# Chiral perturbation at the melting of a (3×1) phase

## Results

A uniaxial commensurate phase of period three has three registries, $n=0,1,2$. Going along $+x$, the walls with $n\to n+1$ and $n\to n-1$ may have different energies $E_+$ and $E_-$ per cell edge. The mean wall energy and the chiral field are

$$E_0=\frac{E_++E_-}{2},\qquad \delta=\frac{E_+-E_-}{E_++E_-}.$$

A scaling dimension $x$ means that the correlation function at criticality decays as $r^{-2x}$. The renormalisation eigenvalue in two dimensions is $y=2-x$, and a field is relevant if $y>0$.

1. At the three-state Potts point the chiral field has $x=7/5+2/5=9/5$, so $y_\delta=1/5$. With the thermal eigenvalue $y_T=6/5$ the crossover exponent is $\phi=y_\delta/y_T=1/6$, and the field is relevant.
2. For period four, on the Ashkin–Teller line between the four-state Potts point and two decoupled Ising models, $x=x_T/4+1/x_T$, where $x_T$ is the thermal dimension. This is $17/8$ at the four-state Potts point. The field is relevant for $\nu>(1+\sqrt3)/4$.
3. For period three the crossovers lie at $|\tau|\sim|\delta|^{6}$ in reduced temperature and at $L\sim\ell|\delta|^{-5}$ in length, where $\ell$ is the cell size.

## Model and dimensional analysis

Take a square lattice of cells with side $\ell$, each with a registry $n$. A bond along $x$ costs $0$, $E_+$ or $E_-$ when $n$ changes by $0$, $+1$ or $-1$ modulo 3. A bond along $y$ costs $0$ for equal registries and $E_0$ otherwise. The lattice has width $L$.

The five quantities $E_+,E_-,k_BT,\ell,L$ contain two dimensions, energy and length. Three groups remain:

$$u=\frac{E_0}{k_BT},\qquad \delta,\qquad \frac{L}{\ell}.$$

At $\delta=0$ this is the three-state Potts model. Duality replaces the Boltzmann factor $e^{u}$ by the ratio of the Fourier components of the bond weight, $(e^{u}+2)/(e^{u}-1)$. The self-dual point obeys $e^{2u}-2e^{u}-2=0$, whence

$$k_BT_c=\frac{E_0}{\ln(1+\sqrt3)}.$$

Let $t=(T-T_c)/T_c$. The relabelling $n\to-n$ exchanges $E_+$ and $E_-$, so the thermal scaling field is even in $\delta$. To leading order $\tau=t+c\,\delta^2$, with a constant $c$ of the model.

**Relation to the clock form.** Write the $x$ bond as $-J\cos[2\pi(n'-n+\Delta)/3]$. Subtracting the energy of equal registries gives

$$E_\pm=J\left[\tfrac32\cos\tfrac{2\pi\Delta}{3}\pm\tfrac{\sqrt3}{2}\sin\tfrac{2\pi\Delta}{3}\right],\qquad
\delta=\frac{1}{\sqrt3}\tan\frac{2\pi\Delta}{3}.$$

For small $\Delta$,

$$\delta=\frac{2\pi\Delta}{3\sqrt3}\left[1+\frac13\left(\frac{2\pi\Delta}{3}\right)^2+\dots\right].$$

At the other end, $\Delta\to1/2$,

$$\delta=1-\frac{8\pi}{3\sqrt3}\left(\tfrac12-\Delta\right)+\dots,$$

and the lighter wall costs no energy at $\delta=1$.

## Proof of the dimension for period three

The critical three-state Potts model has central charge $4/5$ and conformal weights

$$h_{r,s}=\frac{(6r-5s)^2-1}{120}.$$

Hence $h_{2,1}=2/5$, $h_{3,1}=7/5$ and $h_{4,1}=3$. With $\chi_h$ the Virasoro character of weight $h$, the partition function on a torus is

$$Z=|\chi_0+\chi_3|^2+|\chi_{2/5}+\chi_{7/5}|^2+2|\chi_{1/15}|^2+2|\chi_{2/3}|^2.$$

The first two terms hold the fields neutral under $n\to n+1$. Inserting the operation $n\to-n$ into the trace gives $|\chi_0-\chi_3|^2+|\chi_{2/5}-\chi_{7/5}|^2$. The cross terms are therefore odd under $n\to-n$. They contain primaries of weights $(7/5,2/5)$, $(2/5,7/5)$, $(3,0)$ and $(0,3)$.

In the model the chiral part of the energy is $E_0\delta$ times

$$\frac{2}{\sqrt3}\sin\frac{2\pi(n'-n)}{3}$$

for each $x$ bond. It is neutral, odd under $n\to-n$ and odd under $x\to-x$. The lowest dimension in the odd neutral sector is $7/5+2/5=9/5$, with spin $\pm1$. The two spins combine into a field that changes sign with $x$. Its coefficient in the lattice operator is taken as nonzero, since no symmetry forbids it.

The energy field has weights $(2/5,2/5)$, so $x_T=4/5$, $y_T=6/5$ and $\nu=1/y_T=5/6$. It follows that

$$\phi=\frac{2-9/5}{2-4/5}=\frac16.$$

## Regimes near the Potts point

Let the scaling fields flow linearly. The singular free energy per cell, in units of $k_BT$, then obeys

$$f(\tau,\delta,\ell/L)=b^{-2}f\!\left(b^{6/5}\tau,\;b^{1/5}\delta,\;b\,\ell/L\right).$$

Choosing $b$ so that one argument has magnitude one, and expanding in the others, gives three regimes. The expansions presuppose that $f$ is analytic in the small arguments. Evenness in $\delta$ removes the linear chiral term.

| Regime | Choice of $b$ | Leading $f$ | Relative correction of order |
|---|---|---|---|
| thermal | $\lvert\tau\rvert^{-5/6}$ | $\lvert\tau\rvert^{5/3}$ | $\delta^2\lvert\tau\rvert^{-1/3}$ |
| chiral | $\lvert\delta\rvert^{-5}$ | $\lvert\delta\rvert^{10}$ | $\tau\lvert\delta\rvert^{-6}$ |
| finite width | $L/\ell$ | $(\ell/L)^2$ | $\tau(L/\ell)^{6/5}$, $\delta^2(L/\ell)^{2/5}$ |

The first two rows are for $L\to\infty$. Equating the arguments gives the boundaries

$$|\tau|_\times=|\delta|^6,\qquad \frac{L_\times}{\ell}=|\delta|^{-5},\qquad |\tau|_L=\left(\frac{\ell}{L}\right)^{6/5},$$

each up to an amplitude. If the chiral boundary lies at $|\delta||\tau|^{-1/6}=z_0$, then $|\tau|_\times=(|\delta|/z_0)^6$. Halving $z_0$ multiplies $|\tau|_\times$ by $2^6$.

**Apparent exponent.** In the thermal regime let $\xi\propto\tau^{-5/6}(1+A\,\delta^2\tau^{-1/3})$ for $\tau>0$. The logarithmic slope is

$$-\frac{d\ln\xi}{d\ln\tau}=\frac56+\frac13\,\frac{A\,\delta^2\tau^{-1/3}}{1+A\,\delta^2\tau^{-1/3}}.$$

The sign of $A$ decides whether the apparent exponent lies above or below $5/6$ when the correction is small.

**Wavevector.** Define $q$ above the transition by the phase of the correlation function along $x$,

$$\left\langle e^{2\pi i(n_R-n_0)/3}\right\rangle\propto e^{-iqR\ell},$$

where $R$ counts cells. Thus $q$ is the deviation from the commensurate position. It has the dimension of an inverse length and is odd in $\delta$. The thermal regime therefore gives

$$q\ell=Q_1\,\delta\,\tau^{5/6-1/6}=Q_1\,\delta\,\tau^{2/3},$$

with an amplitude $Q_1$. On a path along which $\delta$ vanishes in proportion to $\tau$, this becomes $q\propto\tau^{5/3}$. In the chiral regime, $q\ell\propto\delta|\delta|^4$ at $\tau=0$, provided that this point lies above the transition.

**Resonance.** Symmetry allows a term $r\delta^6$ in the thermal flow, since it is even in $\delta$, and the term is resonant because $y_T=6y_\delta$. With $s=\ln b$,

$$\frac{d\tau}{ds}=\frac65\tau+r\delta^6,\qquad
\tau(s)=e^{6s/5}\left(\tau_0+r\delta_0^6s\right).$$

The flow reaches $|\delta|=1$ at $s=5\ln(1/|\delta_0|)$. There the initial thermal field appears displaced by $5r\delta_0^6\ln(1/|\delta_0|)$. The free energy admits a similar term $\delta^{10}$, because $2=10y_\delta$. The power laws in the table have both coefficients set to zero.

## Limits far from the Potts point

**High temperature, $u\to0$.** At fixed separation along $x$, the straight path of bonds gives the leading correlation. A detour adds at least two bonds and hence a relative factor of order $u^2$. Each $x$ bond of the straight path contributes

$$\frac{1+e^{-u(1+\delta)}\omega+e^{-u(1-\delta)}\omega^{-1}}{1+e^{-u(1+\delta)}+e^{-u(1-\delta)}},\qquad \omega=e^{2\pi i/3}.$$

The numerator is $u(1-i\sqrt3\,\delta)$ at first order. Carrying its phase to the next order yields

$$q\ell=\arctan(\sqrt3\,\delta)-\frac{u}{2}\,\frac{\sqrt3\,\delta(1-\delta^2)}{1+3\delta^2}+O(u^2).$$

The limit equals $2\pi\Delta/3$. The wavevector thus saturates, in contrast to the growth as $\tau^{2/3}$ near the Potts point.

**Low temperature and strong chirality, $u\to\infty$, $\delta\to1$.** Keep a single light wall running along $y$, without heavy walls or wall junctions. Between neighbouring lines it may shift by $k$ cells at a cost $|k|E_0$. The sum over $k$ is $\sum_k e^{-|k|u}=\coth(u/2)$, so the wall free energy per cell edge is

$$F_w=E_0(1-\delta)-k_BT\ln\coth\frac{u}{2}.$$

Walls enter when $F_w=0$. The boundary in this wall model is

$$1-\delta_w=\frac1u\ln\coth\frac u2=\frac{2e^{-u}}{u}\left[1+\frac13e^{-2u}+\dots\right].$$

The bracket is the expansion of the wall formula itself.

## Period four: the Ashkin–Teller line

Represent the four states by two Ising spins, with $\cos\theta=\sigma_1/\sqrt2$ and $\sin\theta=\sigma_2/\sqrt2$. Then

$$\sin(\theta'-\theta)=\tfrac12(\sigma_1\sigma_2'-\sigma_2\sigma_1'),$$

which for slowly varying fields is proportional to $\sigma_1\partial_x\sigma_2-\sigma_2\partial_x\sigma_1$.

In the free-field description of the critical line, an operator with charges $(\alpha,\beta)$ has dimension $\alpha^2+\beta^2$ and spin $2\alpha\beta$. With $\varepsilon_i$ the Ising energy fields, the charges are

- $\varepsilon_1+\varepsilon_2$: $(\sqrt{x_T},0)$
- $\varepsilon_1-\varepsilon_2$: $(0,1/\sqrt{x_T})$
- $\sigma_1\sigma_2$: $(\sqrt{x_T}/2,0)$.

At the decoupled point $x_T=1$, consider the product of $\varepsilon_1-\varepsilon_2$ with $\sigma_1\sigma_2$. The terms without derivatives cancel between $\varepsilon_1$ and $\varepsilon_2$. The first derivatives leave $\sigma_2\partial\sigma_1-\sigma_1\partial\sigma_2$, with a nonzero coefficient. Adding charges, the chiral operator has $(\sqrt{x_T}/2,1/\sqrt{x_T})$, hence spin 1 and

$$x=\frac{x_T}{4}+\frac1{x_T}.$$

At $x_T=1$ this is $5/4=1/8+1/8+1$, the sum for two Ising spins and one derivative. At the four-state Potts point $x_T=1/2$ it is $17/8$, which exceeds 2.

Substituting $x_T=2-1/\nu$ into $\phi=\nu(2-x)$ gives

$$\phi=\frac{3\nu}{2}+\frac14-\frac{\nu^2}{2\nu-1}.$$

The condition $\phi=0$ becomes $2\nu^2-\nu-1/4=0$. Its root on the line is $\nu_*=(1+\sqrt3)/4=$ 0.6830. The limiting forms are

$$\phi=(3+\sqrt3)(\nu-\nu_*)+\dots,\qquad \phi=\frac34-\frac32(1-\nu)+\dots$$

near $\nu_*$ and near the decoupled point. At $\nu_*$ the field is marginal, and linear order does not decide its growth.

For $\phi>0$ the crossover is at $|\tau|_\times=|\delta|^{1/\phi}$ up to an amplitude, where $\delta$ now denotes the dimensionless coefficient of the chiral operator. The exponent $1/\phi$ diverges as $\nu\to\nu_*$ from above. A transition line at $\tau=w|\delta|^{1/\phi}$ has $t=-c\,\delta^2+w|\delta|^{1/\phi}$. For nonzero $c$ and $w$ the analytic term leads when $\phi<1/2$, and the singular term leads when $\phi>1/2$. The change occurs at $\nu=(2+\sqrt2)/4=$ 0.8536. For period three, $\phi=1/6$ places the model on the analytic side.

## Numbers for a model hydrogen layer

Consider a model hydrogen layer with (3×1) order on a semiconductor surface. Its assumed parameters are $E_+=$ 52 meV, $E_-=$ 28 meV and $\ell=$ 1.2 nm. All scaling amplitudes, including $z_0$ and $Q_1$, are assumed to be one. The terrace width is $L=$ 60 nm.

The mean wall energy is 40.0 meV and $\delta=$ 0.300. The Potts temperature is $T_c=$ 462 K. The crossover scales are:

| Quantity | Value |
|---|---|
| chiral crossover $\lvert\tau\rvert_\times$ | 7.29 × 10⁻⁴ |
| same, as a temperature distance | 0.337 K |
| chiral length $L_\times$ | 494 nm |
| finite-width crossover $\lvert\tau\rvert_L$ | 0.00915 |
| same, as a temperature distance | 4.22 K |
| chiral field with $L_\times=L$ | 0.457 |

The temperature distances are measured from $\tau=0$ at fixed $\delta$. Here $L<L_\times$ and $|\tau|_L>|\tau|_\times$. On approach to $\tau=0$, the terrace width therefore ends the thermal regime before the chiral crossover is reached. At $\tau=0$ the relative chiral correction scale on the terrace is $\delta^2(L/\ell)^{2/5}=$ 0.430.

At $\tau=$ 0.05 the relative correction scale is $\delta^2\tau^{-1/3}=$ 0.244. The leading wavevector is $q\ell=$ 0.0407 rad, below the high-temperature limit of 0.479 rad.

The sixth and fifth powers make the scales sensitive to $\delta$. With the same $T_c$ and $\ell$:

| $\delta$ | $T_c\lvert\tau\rvert_\times$ (K) | $L_\times$ (nm) |
|---|---|---|
| 0.1 | 4.62 × 10⁻⁴ | 1.20 × 10⁵ |
| 0.2 | 0.0296 | 3750 |
| 0.5 | 7.22 | 38.4 |

In the last row $L_\times$ is shorter than the terrace, so the order of the two crossovers is reversed.

The chiral crossover rises steeply with $\delta$ and overtakes the finite-width crossover at $\delta=$ 0.457, to the right of the model layer at $\delta=$ 0.300. Plotted are $|\tau|_\times=|\delta|^6$ and $|\tau|_L=(\ell/L)^{6/5}$ against $\delta$, with $\ell=$ 1.2 nm, $L=$ 60 nm and all amplitudes equal to one.

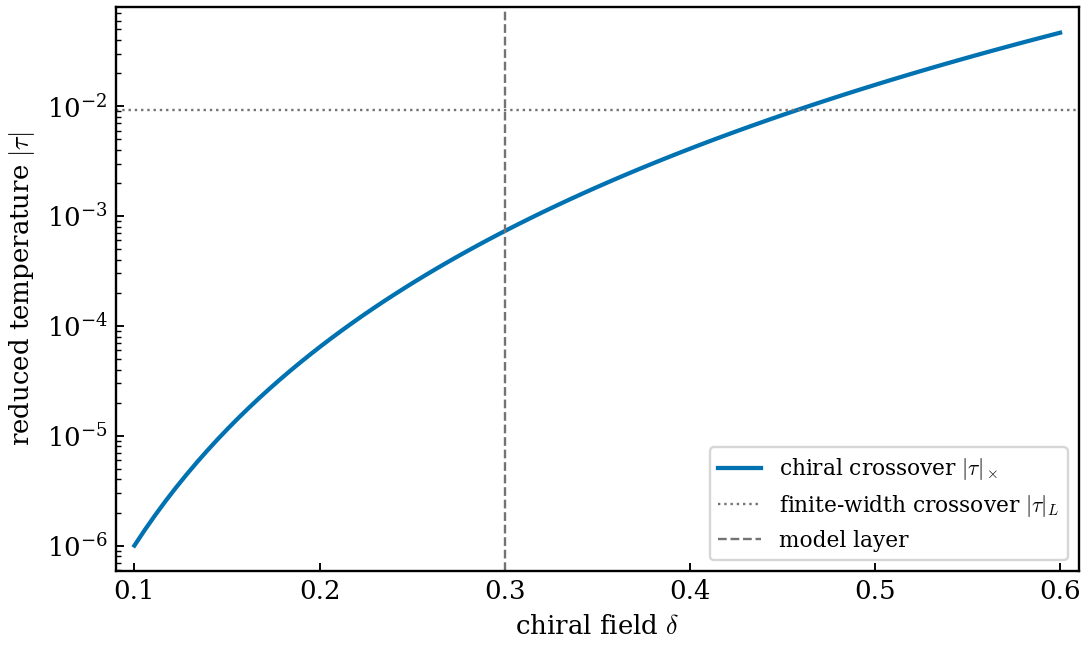

At 150 K the wall model gives $u=$ 3.09 and $1-\delta_w=$ 0.0293. The leading form $2e^{-u}/u$ gives 0.0293. The layer's $\delta$ lies below $\delta_w$, so a single light wall has positive free energy.

For comparison, a model period-four layer with a chiral coefficient of the same size, 0.300, and amplitude one has these crossovers:

| $\nu$ | $\phi$ | $\lvert\tau\rvert_\times$ |
|---|---|---|
| 0.7 | 0.0750 | 1.07 × 10⁻⁷ |
| 0.8 | 0.383 | 0.0432 |
| 1 | 3/4 | 0.201 |

The crossover moves towards $\tau=0$ as $\nu$ decreases to $\nu_*$. Below $\nu_*$ the exponent $\phi$ is negative, and a weak chiral field decays under the linear flow.